# Appendix A. Sudden quench of a paired fermion chain: occupations and Loschmidt zeros

## A.1 Model and premises

Spinless fermions occupy a ring of $L$ sites, with $L$ even and $L\ge 4$. Their operators obey $\{c_j,c_l^\dagger\}=\delta_{jl}$ and $\{c_j,c_l\}=0$. The Hamiltonian of the Kitaev chain is

$$
H(\mu)=\sum_{j=1}^{L}\Big[-\mu\big(c_j^\dagger c_j-\tfrac12\big)-J\big(c_j^\dagger c_{j+1}+c_{j+1}^\dagger c_j\big)+\Delta\big(c_jc_{j+1}+c_{j+1}^\dagger c_j^\dagger\big)\Big]. \tag{A1}
$$

Here $\mu$ is the chemical potential, $\Delta$ the pairing amplitude and $J$ the hopping amplitude; the letter $t$ is reserved for time. The lattice spacing is the unit of length, so wave numbers are dimensionless. The derivation rests on three premises.

1. The amplitudes $J$ and $\Delta$ are real, positive and constant in time. The boundary condition is antiperiodic, $c_{L+1}=-c_1$.
2. For $t<0$ the chain is in the ground state $|\psi_0\rangle$ of $H_i=H(\mu_i)$. At $t=0$ the chemical potential jumps to $\mu_f\ne\mu_i$, which leaves the state unchanged at that instant. The chain then evolves as a closed system under $H_f=H(\mu_f)$.
3. Neither $\mu_i$ nor $\mu_f$ equals $\pm2J$.

The quantities to be found are the occupations of the quasiparticle modes of $H_f$, the Loschmidt amplitude $G$ and the rate function per site $r_L$. The last two are defined by

$$
G(t)=\langle\psi_0|e^{-iH_ft/\hbar}|\psi_0\rangle,\qquad r_L(t)=-\frac1L\ln|G(t)|^2 . \tag{A2}
$$

With this convention the probability of finding the chain in its initial state at time $t$ is $e^{-Lr_L(t)}$.

## A.2 Reduction to independent pairs of modes

Define momentum modes by

$$
c_j=\frac{e^{-i\pi/4}}{\sqrt L}\sum_k e^{ikj}c_k,\qquad k=\pm\frac{(2l-1)\pi}{L},\quad l=1,\dots,\frac L2 . \tag{A3}
$$

These wave numbers satisfy $e^{ikL}=-1$, as the boundary condition requires. The transformation is unitary, so the $c_k$ are again canonical fermion operators. Because $L$ is even, the grid contains neither $0$ nor $\pi$, and every mode $k$ has a distinct partner $-k$.

The sum $\sum_j e^{i(k-k')j}=L\,\delta_{kk'}$ turns the first two terms of (A1) into

$$
-\mu\sum_k\big(c_k^\dagger c_k-\tfrac12\big)-2J\sum_k\cos k\;c_k^\dagger c_k=\sum_{k>0}\xi_k\big(c_k^\dagger c_k+c_{-k}^\dagger c_{-k}-1\big),
$$

where $\xi_k=-\mu-2J\cos k$. The constants on the two sides agree because $\sum_{k>0}\cos k=0$: the map $k\to\pi-k$ permutes the positive wave numbers and reverses the sign of the cosine. In the pairing term the sum over sites selects opposite wave numbers,

$$
\sum_j c_jc_{j+1}=-i\sum_k e^{-ik}c_kc_{-k}=-i\sum_{k>0}\big(e^{ik}-e^{-ik}\big)c_{-k}c_k=\sum_{k>0}2\sin k\;c_{-k}c_k .
$$

The second equality combines the terms $k$ and $-k$ by means of $c_kc_{-k}=-c_{-k}c_k$. The factor $-i$ comes from the phase chosen in (A3) and makes the coefficient real.

Introduce the Nambu spinor $\Psi_k=(c_k,\;c_{-k}^\dagger)^{T}$ and the Pauli matrices $\sigma_x,\sigma_y,\sigma_z$. Since $c_{-k}^\dagger c_{-k}-1=-c_{-k}c_{-k}^\dagger$, the Hamiltonian becomes

$$
H=\sum_{k>0}\Psi_k^\dagger h_k\Psi_k,\qquad h_k=\xi_k\sigma_z+\Delta_k\sigma_x,\qquad \Delta_k=2\Delta\sin k . \tag{A4}
$$

Terms with different $k>0$ are bilinear in disjoint sets of fermion operators, so they commute.

Write $h_k=E_k\,\hat{\mathbf d}_k\cdot\boldsymbol\sigma$, with the energy $E_k$ and the unit Nambu vector $\hat{\mathbf d}_k$ given by

$$
E_k=\sqrt{\xi_k^2+\Delta_k^2},\qquad \hat{\mathbf d}_k=\frac{(\Delta_k,\,0,\,\xi_k)}{E_k}=(\sin2\theta_k,\,0,\,\cos2\theta_k). \tag{A5}
$$

For $0<k<\pi$ we have $\Delta_k>0$, and the angle is fixed by $0<\theta_k<\pi/2$. As a function on the closed interval $[0,\pi]$, the energy vanishes when $\sin k$ and $\xi_k$ vanish together. This happens at $k=\pi$ for $\mu=2J$ and at $k=0$ for $\mu=-2J$, which are the two critical points. By premise 3, the initial and final energies are positive on the whole interval.

## A.3 Bogoliubov transformation and ground state

Define quasiparticle operators by a rotation of the spinor,

$$
\begin{pmatrix}\gamma_k\\ \gamma_{-k}^\dagger\end{pmatrix}=R(\theta_k)\Psi_k,\qquad R(\theta)=\begin{pmatrix}\cos\theta&\sin\theta\\-\sin\theta&\cos\theta\end{pmatrix}. \tag{A6}
$$

The two components of $\Psi_k$ obey canonical anticommutation relations, and a real orthogonal matrix preserves them. The $\gamma_{\pm k}$ are therefore canonical fermion operators. By (A5), the rows of $R(\theta_k)$ are eigenvectors of $h_k$ with eigenvalues $+E_k$ and $-E_k$, so that $R\,h_kR^{T}=E_k\sigma_z$. Reordering $\gamma_{-k}\gamma_{-k}^\dagger=1-\gamma_{-k}^\dagger\gamma_{-k}$ then gives

$$
H=\mathcal E_0+\sum_{k>0}E_k\big(\gamma_k^\dagger\gamma_k+\gamma_{-k}^\dagger\gamma_{-k}\big),\qquad \mathcal E_0=-\sum_{k>0}E_k . \tag{A7}
$$

The $2^L$ occupation states of the quasiparticles span the Fock space. Each quasiparticle adds a positive energy, so the ground state is the state annihilated by all $\gamma_{\pm k}$, and it is unique up to a phase. The following lemma constructs it.

**Lemma.** Let $f_1,f_2$ be canonical fermion modes, and let $|0\rangle$ be a normalised state annihilated by both. For real $\chi$, the state

$$
|\chi\rangle=\big(\cos\chi-\sin\chi\,f_1^\dagger f_2^\dagger\big)|0\rangle \tag{A8}
$$

is normalised and is annihilated by $\cos\chi\,f_1+\sin\chi\,f_2^\dagger$ and by $\cos\chi\,f_2-\sin\chi\,f_1^\dagger$.

*Proof.* The states $|0\rangle$ and $f_1^\dagger f_2^\dagger|0\rangle$ are orthonormal, which gives the norm. Anticommutation gives $f_1f_1^\dagger f_2^\dagger|0\rangle=f_2^\dagger|0\rangle$ and $f_2f_1^\dagger f_2^\dagger|0\rangle=-f_1^\dagger|0\rangle$, while either creation operator annihilates the doubly occupied state. The first operator thus yields $(-\cos\chi\sin\chi+\sin\chi\cos\chi)f_2^\dagger|0\rangle=0$. The second yields $(\cos\chi\sin\chi-\sin\chi\cos\chi)f_1^\dagger|0\rangle=0$. ∎

For $f_1=c_k$, $f_2=c_{-k}$ and $\chi=\theta_k$, the two operators of the lemma are $\gamma_k$ and $\gamma_{-k}$. A pair operator commutes with the fermion operators of all other pairs, so the lemma can be applied to each pair in turn. The ground state of $H$ is therefore $\prod_{k>0}(\cos\theta_k-\sin\theta_k\,c_k^\dagger c_{-k}^\dagger)|\mathrm{vac}\rangle$, where $|\mathrm{vac}\rangle$ is the empty chain.

## A.4 Occupations after the quench

Superscripts $i$ and $f$ mark quantities evaluated at $\mu_i$ and $\mu_f$. From here on $\gamma_{\pm k}$ denotes the quasiparticles of $H_f$, with ground state $|0_f\rangle$, and $\beta_{\pm k}$ denotes those of $H_i$. Both sets are rotations of the same spinor $\Psi_k$. Since $R(\theta^i)R(\theta^f)^{T}=R(\theta^i-\theta^f)$, they are related by

$$
\beta_k=\cos\phi_k\,\gamma_k+\sin\phi_k\,\gamma_{-k}^\dagger,\qquad \beta_{-k}=\cos\phi_k\,\gamma_{-k}-\sin\phi_k\,\gamma_k^\dagger, \tag{A9}
$$

with $\phi_k=\theta_k^i-\theta_k^f$. By (A5), the angle between the initial and final unit Nambu vectors is twice this difference. Their scalar product is

$$
C_k\equiv\cos2\phi_k=\hat{\mathbf d}_k^{\,i}\cdot\hat{\mathbf d}_k^{\,f}=\frac{\xi_k^i\xi_k^f+\Delta_k^2}{E_k^iE_k^f}. \tag{A10}
$$

The subtraction formula for the sine gives $\sin2\phi_k=\Delta_k(\mu_i-\mu_f)/(E_k^iE_k^f)$. This is nonzero for $0<k<\pi$, so $|C_k|<1$ there.

The initial state is the state annihilated by all $\beta_{\pm k}$. The operators (A9) have the form required by the lemma, now with $f_1=\gamma_k$, $f_2=\gamma_{-k}$ and $\chi=\phi_k$. Up to a constant phase, which cancels in every expectation value and in $G$,

$$
|\psi_0\rangle=\prod_{k>0}\big(\cos\phi_k-\sin\phi_k\,\gamma_k^\dagger\gamma_{-k}^\dagger\big)|0_f\rangle . \tag{A11}
$$

Each pair $(k,-k)$ is thus empty with probability $\cos^2\phi_k$ and doubly occupied with probability $\sin^2\phi_k$, independently of the other pairs. The occupations are

$$
\boxed{\;n_k=\langle\gamma_k^\dagger\gamma_k\rangle=\langle\gamma_{-k}^\dagger\gamma_{-k}\rangle=\sin^2\phi_k=\tfrac12\big(1-C_k\big).\;} \tag{A12}
$$

By (A7), each number operator $\gamma_{\pm k}^\dagger\gamma_{\pm k}$ commutes with $H_f$. The values (A12) therefore hold at all $t>0$. The grid spacing is $2\pi/L$, so the number of quasiparticles per site, $(2/L)\sum_{k>0}n_k$, tends for $L\to\infty$ to

$$
\bar n=\frac1\pi\int_0^\pi n_k\,dk . \tag{A13}
$$

## A.5 The Loschmidt amplitude and its zeros

Let $\omega_k=E_k^f/\hbar$. According to (A7), occupying the pair $(k,-k)$ raises the energy by $2\hbar\omega_k$. Expanding (A11) in eigenstates of $H_f$, attaching to each its phase and resumming the product gives

$$
e^{-iH_ft/\hbar}|\psi_0\rangle=e^{-i\mathcal E_0^ft/\hbar}\prod_{k>0}\big(\cos\phi_k-\sin\phi_k\,e^{-2i\omega_kt}\,\gamma_k^\dagger\gamma_{-k}^\dagger\big)|0_f\rangle .
$$

States with different sets of occupied pairs are orthonormal. The overlap with (A11) therefore factorises:

$$
\boxed{\;G(t)=e^{-i\mathcal E_0^ft/\hbar}\prod_{k>0}\Big[\cos^2\phi_k+\sin^2\phi_k\,e^{-2iE_k^ft/\hbar}\Big].\;} \tag{A14}
$$

The prefactor equals $\prod_{k>0}e^{i\omega_kt}$ and is a pure phase for real $t$. Distributing it over the factors, and using $\cos^2\phi_k-\sin^2\phi_k=C_k$, gives

$$
G(t)=\prod_{k>0}g(k,t),\qquad g(k,t)=\cos\omega_kt+iC_k\sin\omega_kt . \tag{A15}
$$

For real $t$ each factor has the squared modulus

$$
|g(k,t)|^2=\cos^2\omega_kt+C_k^2\sin^2\omega_kt=1-4n_k(1-n_k)\sin^2\omega_kt , \tag{A16}
$$

which oscillates between $1$ and $C_k^2$.

The finite product (A14) is an entire function of a complex time $z$, and it vanishes when one of its factors does. The factor with wave number $k$ vanishes when

$$
e^{-2i\omega_kz}=-\frac{1-n_k}{n_k}=-\frac{1+C_k}{1-C_k}.
$$

The right side is finite and negative because $|C_k|<1$. Taking the logarithm on all its branches gives the Loschmidt zeros

$$
z_m(k)=\frac1{\omega_k}\Big[\pi\big(m+\tfrac12\big)+i\,\operatorname{artanh}C_k\Big],\qquad m\in\mathbb Z . \tag{A17}
$$

A zero lies above the real axis for $n_k<1/2$ and below it for $n_k>1/2$. It is real if and only if $n_k=1/2$, that is, if and only if the two Nambu vectors are orthogonal. We call a wave number $k^*$ in $(0,\pi)$ with this property a critical mode, and write $\omega_*=\omega_{k^*}$. Its zeros at positive times are

$$
\boxed{\;t_m=\frac{\pi\big(m+\tfrac12\big)}{\omega_*}=\frac{\pi\hbar\big(m+\tfrac12\big)}{E_{k^*}^f},\qquad m=0,1,2,\dots\;} \tag{A18}
$$

## A.6 Existence of a critical mode

Treat $k$ as a continuous variable and put $x=\cos k$. The denominator of (A10) is positive, and its numerator is the polynomial

$$
N(x)=(\mu_i+2Jx)(\mu_f+2Jx)+4\Delta^2(1-x^2). \tag{A19}
$$

Critical modes correspond to the roots of $N$ in $(-1,1)$. The values at the ends of this interval are

$$
N(1)=(\mu_i+2J)(\mu_f+2J),\qquad N(-1)=(\mu_i-2J)(\mu_f-2J).
$$

Suppose that the quench crosses the critical point $\mu=2J$ and not the other one. One of the two chemical potentials then exceeds $2J$, and the other lies between $-2J$ and $2J$. It follows that $N(1)>0$ and $N(-1)<0$. At $k=0$ and $k=\pi$ the pairing $\Delta_k$ vanishes and both Nambu vectors lie along the $z$ axis. They are parallel at $k=0$ and antiparallel at $k=\pi$, so $n_k$ runs from $0$ to $1$.

A real polynomial with opposite signs at the ends of an interval has an odd number of roots inside it, counted with multiplicity. The degree of $N$ is at most two, so there is exactly one root $x^*=\cos k^*$, and it is simple. Hence the critical mode exists, is unique, and has

$$
a\equiv\frac{dC_k}{dk}\bigg|_{k^*}=-\frac{N'(x^*)\sin k^*}{E_{k^*}^iE_{k^*}^f}\neq0 . \tag{A20}
$$

Along each curve $z_m(k)$ the imaginary part goes from $+\infty$ at $k\to0$ to $-\infty$ at $k\to\pi$, and the curve crosses the real axis once, at $k^*$. For a quench across $\mu=-2J$ alone, the signs of $N(1)$ and $N(-1)$ are exchanged, and the same argument gives one simple critical mode.

Crossing a single critical point is thus sufficient for a critical mode, but it is not necessary. If both chemical potentials lie between $-2J$ and $2J$, then $N(\pm1)>0$. At the interior point $x_0=-(\mu_i+\mu_f)/(4J)$,

$$
N(x_0)=-\tfrac14(\mu_i-\mu_f)^2+4\Delta^2(1-x_0^2),
$$

which is negative for $\Delta<|\mu_i-\mu_f|/4$, so such a quench has two critical modes. Crossing both critical points does not guarantee one. For $\Delta=J$ and $\mu_f=-\mu_i$ with $\mu_i>2J$, the polynomial reduces to the negative constant $4J^2-\mu_i^2$.

## A.7 Kinks of the rate function

In this section the quench crosses a single critical point. By (A2) and (A15), $r_L=-L^{-1}\sum_{k>0}\ln|g(k,t)|^2$. If $k^*$ is not on the grid (A3), no factor vanishes at real times and $r_L$ is analytic for all real $t$.

The positive wave numbers of the grid are the midpoints of $L/2$ intervals of width $2\pi/L$ that cover $[0,\pi]$. For a positive time different from all $t_m$, the function $|g|^2$ is positive and continuous on this interval. The Riemann sum therefore converges as $L\to\infty$ to

$$
r(t)=-\frac1{2\pi}\int_0^\pi\ln\big[\cos^2\omega_kt+C_k^2\sin^2\omega_kt\big]\,dk . \tag{A21}
$$

At these times the integrand is analytic in $t$ throughout the compact range of integration, so $r$ is analytic too. At $t=t_m$ the integrand has an integrable logarithmic singularity at $k^*$, and we define $r(t_m)$ by the same integral. The behaviour near $t_m$ follows in three steps.

**Step 1: localisation.** By (A16), $|g|^2\ge C_k^2$, and this bound stays away from zero outside a window $|k-k^*|<\delta$ of fixed small width. The part of (A21) from outside the window is therefore analytic in $t$ near $t_m$.

**Step 2: the zero in complex wave number.** Since $E_k^i$ and $E_k^f$ are positive at $k^*$, the function $g$ continues analytically to complex $k$ and $t$ near $(k^*,t_m)$. At that point $C_k=0$, $\cos\omega_kt=0$ and $\sin\omega_kt=(-1)^m$. Differentiating (A15) gives

$$
\partial_kg=(-1)^m(-b_m+ia),\qquad \partial_tg=-(-1)^m\omega_*,\qquad b_m\equiv t_m\frac{d\omega_k}{dk}\bigg|_{k^*}. \tag{A22}
$$

The first derivative is nonzero by (A20). The analytic implicit function theorem then provides a simple zero $k=\kappa(t)$ of $g$, analytic in $t$, with $\kappa(t_m)=k^*$ and

$$
\dot\kappa(t_m)=-\frac{\partial_tg}{\partial_kg}=-\omega_*\frac{b_m+ia}{a^2+b_m^2}. \tag{A23}
$$

For small enough $\delta$ and $|t-t_m|$ we can write $g=[k-\kappa(t)]\,u(k,t)$ in the window, with $u$ analytic and nonzero. The term $\ln|u|^2$ contributes another analytic function of $t$ to (A21).

**Step 3: the singular integral.** For real $t$ put $y=\operatorname{Im}\kappa(t)$ and $q=k-\operatorname{Re}\kappa(t)$, so that $|k-\kappa|^2=q^2+y^2$. The window becomes $-X_1<q<X_2$, where $X_1$ and $X_2$ are positive and analytic in $t$. An antiderivative of $\ln(q^2+y^2)$ is $q\ln(q^2+y^2)-2q+2|y|\arctan(q/|y|)$. With $\arctan(X/|y|)=\pi/2-\arctan(|y|/X)$ for $X>0$, we obtain

$$
\int_{-X_1}^{X_2}\ln(q^2+y^2)\,dq=2\pi|y|+\sum_{X=X_1,X_2}\Big[X\ln(X^2+y^2)-2X-2y\arctan\frac yX\Big]. \tag{A24}
$$

The sum on the right is analytic at $y=0$. The singular part is the term $2\pi|y|$, which enters (A21) with the factor $-1/(2\pi)$.

Collect all analytic contributions in a function $r_{\rm reg}$. Then $r=r_{\rm reg}-|\operatorname{Im}\kappa|$, and (A23) gives

$$
r(t)=r_{\rm reg}(t)-\frac{|a|\,\omega_*}{a^2+b_m^2}\,|t-t_m|+O\big((t-t_m)^2\big). \tag{A25}
$$

The rate function is continuous at $t_m$ and has a kink there. Its slope jumps by

$$
\boxed{\;D_m\equiv\dot r(t_m^+)-\dot r(t_m^-)=-\frac{2|a|\,\omega_*}{a^2+b_m^2}<0 .\;} \tag{A26}
$$

Under premises 1–3, with a single critical point crossed and $L\to\infty$, every time (A18) therefore carries a kink, and $r$ has no other singularity at $t>0$. If $d\omega_k/dk$ is nonzero at $k^*$, then $b_m$ is proportional to $m+\tfrac12$, and $|D_m|$ falls as $m^{-2}$ at large $m$.

## A.8 Numerical illustration: a quench across $\mu=2J$

Take $\Delta=J$. Then $E_k^2=\mu^2+4J^2+4J\mu\cos k$, and (A19) becomes linear, $N=\mu_i\mu_f+4J^2+2J(\mu_i+\mu_f)\cos k$. Its root is

$$
\cos k^*=-\frac{\mu_i\mu_f+4J^2}{2J(\mu_i+\mu_f)} . \tag{A27}
$$

Substituting this root into the two energies gives

$$
\big(E_{k^*}^f\big)^2=\frac{(\mu_i-\mu_f)(4J^2-\mu_f^2)}{\mu_i+\mu_f},\qquad \big(E_{k^*}^i\big)^2=\frac{(\mu_i-\mu_f)(\mu_i^2-4J^2)}{\mu_i+\mu_f}. \tag{A28}
$$

The coefficients (A20) and (A22) become

$$
a=-\frac{2J(\mu_i+\mu_f)\sin k^*}{E_{k^*}^iE_{k^*}^f},\qquad b_m=-\pi\big(m+\tfrac12\big)\frac{2J\mu_f\sin k^*}{\big(E_{k^*}^f\big)^2}. \tag{A29}
$$

For a model chain we assume $J=\Delta=$ 1 meV, $\mu_i=$ 4 meV and $\mu_f=$ 1 meV. The quench crosses the critical point at $2J=$ 2 meV from above. Equations (A5), (A12) and (A17) give the following values, in which $\operatorname{Im}z_m$ is the same for all $m$.

| $k$ | $E_k^f$ (meV) | $n_k$ | $\operatorname{Im}z_m(k)$ (ps) |
|---|---|---|---|
| $\pi/4$ | 2.80 | 0.0187 | 0.466 |
| $\pi/2$ | 2.24 | 0.100 | 0.323 |
| $3\pi/4$ | 1.47 | 0.393 | 0.0970 |
| $7\pi/8$ | 1.14 | 0.737 | −0.298 |

Integrating the occupations according to (A13) gives $\bar n=$ 0.250 quasiparticles per site. Between the last two rows the occupation passes through $1/2$ and the zeros cross the real axis. Equation (A27) locates the crossing at $\cos k^*=$ −0.800, or $k^*/\pi=$ 0.795. There $E_{k^*}^f=$ 1.34 meV, $E_{k^*}^i=$ 2.68 meV and $a=$ −1.67.

The plot below shows the occupation (A12) against $k$ for three final chemical potentials, with $J=\Delta=$ 1 meV and $\mu_i=$ 4 meV held fixed. For the model chain, $\mu_f=J$, it runs from $0$ to $1$ and passes through $1/2$ once, at the critical mode $k^*/\pi=$ 0.795. It stays below $1/2$ for $\mu_f=5J/2$, where no critical point is crossed, and above $1/2$ for $\mu_f=-3J$, where both are crossed, so neither of these two quenches has a real Loschmidt zero.

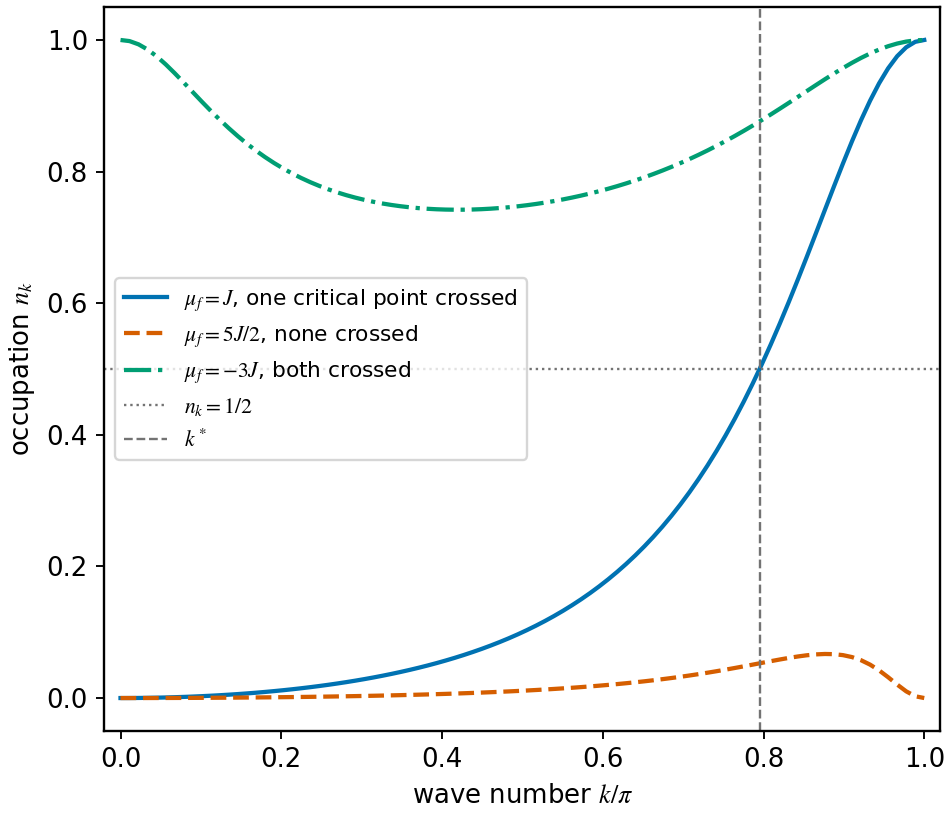

The kink times follow from (A18), the values $r(t_m)$ from numerical integration of (A21), and the slope jumps from (A26) with (A29).

| $m$ | $t_m$ (ps) | $r(t_m)$ | $b_m$ | $D_m$ (ps$^{-1}$) |
|---|---|---|---|---|
| 0 | 0.771 | 0.366 | −1.05 | −1.75 |
| 1 | 2.31 | 0.236 | −3.14 | −0.537 |
| 2 | 3.85 | 0.184 | −5.24 | −0.225 |

The jumps can also be obtained from (A21) by differentiating under the integral sign and integrating numerically at $t_m\pm\varepsilon$. With $\varepsilon=$ 0.0001 $\hbar/J$, the differences of the two slopes are −1.75 ps$^{-1}$ for $m=0$ and −0.537 ps$^{-1}$ for $m=1$, in agreement with (A26). The rate function of the infinite model chain thus has its first kink at 0.771 ps, followed by kinks of decreasing strength at intervals of $\pi\hbar/E_{k^*}^f=$ 1.54 ps.